# Electron cyclotron drift instability: how complete is the smearing of the cyclotron bands?

## Problem

A self-sputtering copper magnetron is modelled as a uniform plasma of electrons and cold, singly charged copper ions of density $n$. The magnetic field $B$ lies along $z$. The electrons are Maxwellian with temperature $T_e$ (in energy units) and drift along $y$ at $v_E=E/B$. The ions are unmagnetised and have no drift. Collisions are left out.

When the cyclotron bands are taken as fully smeared by a finite $k_z$, the growth rate is

$$\gamma=\sqrt{\frac{\pi m}{8M}}\;\frac{k_y v_E}{(1+k^2\lambda_D^2)^{3/2}} .\tag{1}$$

(a) Show where the smearing assumption enters. (b) Derive the first correction when it is dropped. (c) Evaluate the correction for the model plasma below.

**Conventions.** Perturbations vary as $\exp(ik_yy+ik_zz-i\omega t)$ with $\omega=\omega_r+i\gamma$, so $\gamma>0$ means growth. Further, $v=\sqrt{T_e/m}$, $\lambda_D=\sqrt{\varepsilon_0T_e/(ne^2)}$, $\omega_{pi}=\sqrt{ne^2/(\varepsilon_0M)}$, $\omega_c=eB/m$ and $k^2=k_y^2+k_z^2$. All frequencies are angular.

**Data.** Given are $n=$ 10¹⁸ $\mathrm{m^{-3}}$ and $M=$ 63.546 amu. Assumed model parameters are $T_e=$ 4 eV, $B=$ 10 mT, $E=$ 900 V/m and a wavelength along the magnetic field of $2\pi/k_z=$ 8 mm.

## Solution

### (a) Where the assumption enters

**Electron response.** Work in the frame that drifts with the electrons, where the wave has the frequency $a=\omega-k_yv_E$. For a Maxwellian $f_0$ the linearised Vlasov equation along an unperturbed orbit reads

$$\frac{df_1}{dt}=\frac{e f_0}{T_e}\,\mathbf v\cdot\nabla\phi=\frac{e f_0}{T_e}\left(\frac{d\phi}{dt}+ia\phi\right).$$

Integrate over the past of the orbit and average over $f_0$. The displacement along $\mathbf k$ during a time $t$ is Gaussian. Its part along $y$ has the variance

$$\frac{v^2}{\omega_c^2}\left[\sin^2\omega_ct+(1-\cos\omega_ct)^2\right]=\frac{2v^2}{\omega_c^2}(1-\cos\omega_ct),$$

and its part along $z$ has the variance $v^2t^2$. With $b=k_y^2v^2/\omega_c^2$ this gives

$$k^2\lambda_D^2\chi_e=1+iaG,\qquad G=\int_0^\infty e^{iat}\,e^{-k_z^2v^2t^2/2}\,e^{-b(1-\cos\omega_ct)}\,dt .\tag{2}$$

**Dispersion relation.** Cold ions have $\chi_i=-\omega_{pi}^2/\omega^2$. Then $1+\chi_e+\chi_i=0$ becomes

$$1+k^2\lambda_D^2+iaG=\frac{k^2\lambda_D^2\,\omega_{pi}^2}{\omega^2}.\tag{3}$$

**Growth rate in terms of $G$.** Let $D=1+k^2\lambda_D^2$ and $w=k_yv_E-\omega_r$. For $w\ll kv$, and $k_zv$ not small against $\omega_c$, the term $iaG$ is small against $D$, and to lowest order

$$\omega_r=\frac{k\lambda_D\omega_{pi}}{\sqrt D}.$$

Take $\gamma\ll w$ and $2\pi\gamma\ll\omega_c$, so that $a\simeq-w$ in $G$. The imaginary part of $iaG$ is then $-wC$, where $C=\mathrm{Re}\,G$. Expanding $\omega\propto(D+iaG)^{-1/2}$ to first order gives

$$\gamma=\frac{\omega_r\,w\,C}{2D}.\tag{4}$$

The real part of $iaG$ shifts $\omega_r$ and changes $\gamma$ at second order in $w/kv$.

**The bands.** Insert $e^{b\cos\omega_ct}=\sum_n I_n(b)\,e^{in\omega_ct}$ in (2) and integrate term by term:

$$C=\sqrt{\frac{\pi}{2}}\,\frac{1}{k_zv}\sum_{n=-\infty}^{\infty}e^{-b}I_n(b)\,\exp\left[-\frac{(w-n\omega_c)^2}{2k_z^2v^2}\right].\tag{5}$$

The resonances sit at $k_yv_E-\omega_r=n\omega_c$ and have the width $k_zv$.

**The assumption.** For $b\gg1$ the last factor in (2) is a train of narrow peaks at the return times $t_n=2\pi n/\omega_c$, when each electron has completed $n$ gyrations. Near $t=0$ one has $b(1-\cos\omega_ct)\simeq k_y^2v^2t^2/2$. Complete smearing means that **the peak at $t=0$ is kept and all later returns are dropped**. With $w\ll kv$ this leaves

$$C_0=\int_0^\infty e^{-k^2v^2t^2/2}\,dt=\sqrt{\frac{\pi}{2}}\,\frac1{kv}.$$

Put $C_0$ in (4) and use $\lambda_D\omega_{pi}/v=\sqrt{m/M}$:

$$\gamma_0=\sqrt{\frac{\pi m}{8M}}\;\frac{w}{(1+k^2\lambda_D^2)^{3/2}}.\tag{6}$$

For $\omega_r\ll k_yv_E$ this is (1). With $k_y\simeq k$, the maximum of (1) follows from $1+k^2\lambda_D^2=3k^2\lambda_D^2$. It lies at $k_m\lambda_D=1/\sqrt2$, where

$$\gamma_{\max}=\sqrt{\frac{\pi m}{54M}}\,\frac{v_E}{\lambda_D},\qquad \omega_r=\frac{\omega_{pi}}{\sqrt3}.$$

### (b) The first correction

Restore the returns. Near $t_n$ write $t=t_n+s$. The gyration factor is again $e^{-k_y^2v^2s^2/2}$. For $k_z\ll k_y$ and $k_z^2vt_n\ll k$, the factor from motion along $B$ may be held at its value at $t_n$. With

$$\kappa=\frac{k_zv}{\omega_c}$$

that value is $e^{-2\pi^2n^2\kappa^2}$. For $w\ll kv$ the phase factor is also constant across the peak, with real part $\cos(2\pi nw/\omega_c)$.

The peak at $t=0$ is cut in half by the lower limit of the integral, whereas each later peak is covered on both sides. Each return therefore carries a factor of 2 relative to $C_0$:

$$\frac{C}{C_0}=1+2\sum_{n=1}^{\infty}e^{-2\pi^2n^2\kappa^2}\cos\frac{2\pi nw}{\omega_c}.\tag{7}$$

The first return gives the first correction:

$$\boxed{\;\gamma=\gamma_0\left[1+2e^{-2\pi^2\kappa^2}\cos\left(2\pi\,\frac{k_yv_E-\omega_r}{\omega_c}\right)\right]\;}\tag{8}$$

**Agreement with the band picture.** For $b\gg1$ and $n^2\ll b$ one has $e^{-b}I_n(b)\simeq1/\sqrt{2\pi b}$. Equation (5) then becomes a sum of equal Gaussians, and Poisson's summation formula turns it into (7). The bracket in (8) is thus what remains of the bands: growth is raised at $w=n\omega_c$ and lowered midway between.

**Why $\omega_r$ stays in the cosine.** In the prefactor, $\omega_r$ is compared with $k_yv_E$. In the cosine it is compared with $\omega_c/2\pi$, which is a separate condition.

### (c) Size in the model copper plasma

**Basic quantities.**

- $v=$ 8.39 × 10⁵ m/s and $v_E=$ 9.00 × 10⁴ m/s
- $\lambda_D=$ 14.9 µm, so $k_m=$ 4.76 × 10⁴ $\mathrm{m^{-1}}$
- $\omega_c=$ 1.76 × 10⁹ $\mathrm{s^{-1}}$ and $\omega_{pi}=$ 1.66 × 10⁸ $\mathrm{s^{-1}}$
- from (1), $\gamma_{\max}=$ 4.29 × 10⁶ $\mathrm{s^{-1}}$ at $\omega_r=$ 9.57 × 10⁷ $\mathrm{s^{-1}}$

**Premises at $k_y=k_m$.** The small parameters are $w/kv=$ 0.105, $k_z/k_y=$ 0.0165, $k_z^2vt_1/k=$ 0.0389 and $2\pi\gamma_0/\omega_c=$ 0.0150. The large parameter is $b=$ 514.

**Role of $\omega_r$.** The ratio $\omega_r/(k_yv_E)$ is 0.0224, while the phase $2\pi\omega_r/\omega_c$ is 0.342 rad. Both are kept below by using $w$.

**Amplitude of the ripple.** The smearing parameter is $\kappa=$ 0.375, which gives

$$2e^{-2\pi^2\kappa^2}=\ $$ 0.125.

The second return has the amplitude $2e^{-8\pi^2\kappa^2}=$ 3.1 × 10⁻⁵, so the first return suffices here.

**At the nominal fastest mode.** Here $w/\omega_c=$ 2.38, which lies between the second and third resonances. The cosine is −0.726, and (8) gives

- without the correction: $\gamma_0=$ 4.19 × 10⁶ $\mathrm{s^{-1}}$
- with the correction: $\gamma=$ 3.81 × 10⁶ $\mathrm{s^{-1}}$

The growth rate at $k_m$ falls by 9.1 percent.

**At the neighbouring peaks.** Maximising (8) over $k_y$ at fixed $k_z$, with $k\simeq k_y$, gives one peak near $w=2\omega_c$ and one near $w=3\omega_c$:

| Mode | $k\lambda_D$ | $w/\omega_c$ | bracket in (8) | $\gamma_0$ ($\mathrm{s^{-1}}$) | $\gamma$ ($\mathrm{s^{-1}}$) |
|---|---|---|---|---|---|
| lower peak | 0.602 | 2.02 | 1.12 | 4.12 × 10⁶ | 4.63 × 10⁶ |
| $k_m$ | 0.707 | 2.38 | 0.909 | 4.19 × 10⁶ | 3.81 × 10⁶ |
| upper peak | 0.883 | 2.98 | 1.12 | 4.06 × 10⁶ | 4.56 × 10⁶ |

The single maximum of the smeared result has split. The mode at $k_m$ now sits in a dip, and the lower peak grows 10 percent faster than $\gamma_0$ at $k_m$.

The fully smeared growth rate $\gamma_0$ of (6) is compared with the corrected $\gamma$ of (8) as a function of $k\lambda_D$, with $k\simeq k_y$ and with $n=$ 10¹⁸ $\mathrm{m^{-3}}$, $T_e=$ 4 eV, $B=$ 10 mT, $E=$ 900 V/m and $2\pi/k_z=$ 8 mm held fixed. The smeared curve has one broad maximum at $k_m$, while the corrected curve ripples about it and has a dip there between two higher peaks.

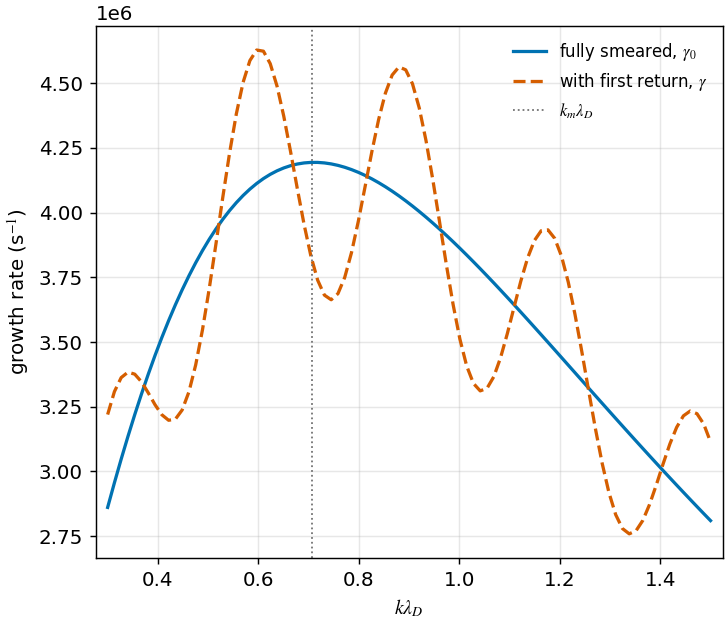

**Check against the full relation.** Insert $\omega=\omega_r+i\gamma$ from (8) in $a$, evaluate $G$ in (2) numerically at $k_m$, and solve (3) for $\omega$ on its right-hand side. The imaginary part returned is 1.01 times the $\gamma$ of (8).

**Condition for smearing.** The ripple amplitude stays below a chosen tolerance $\delta$ when

$$\kappa>\sqrt{\frac{\ln(2/\delta)}{2\pi^2}} .$$

For $\delta=$ 1 percent this requires $\kappa>$ 0.518, or a wavelength along $B$ shorter than 5.78 mm. The assumed 8 mm is longer, so at this tolerance the model plasma needs the bracket in (8).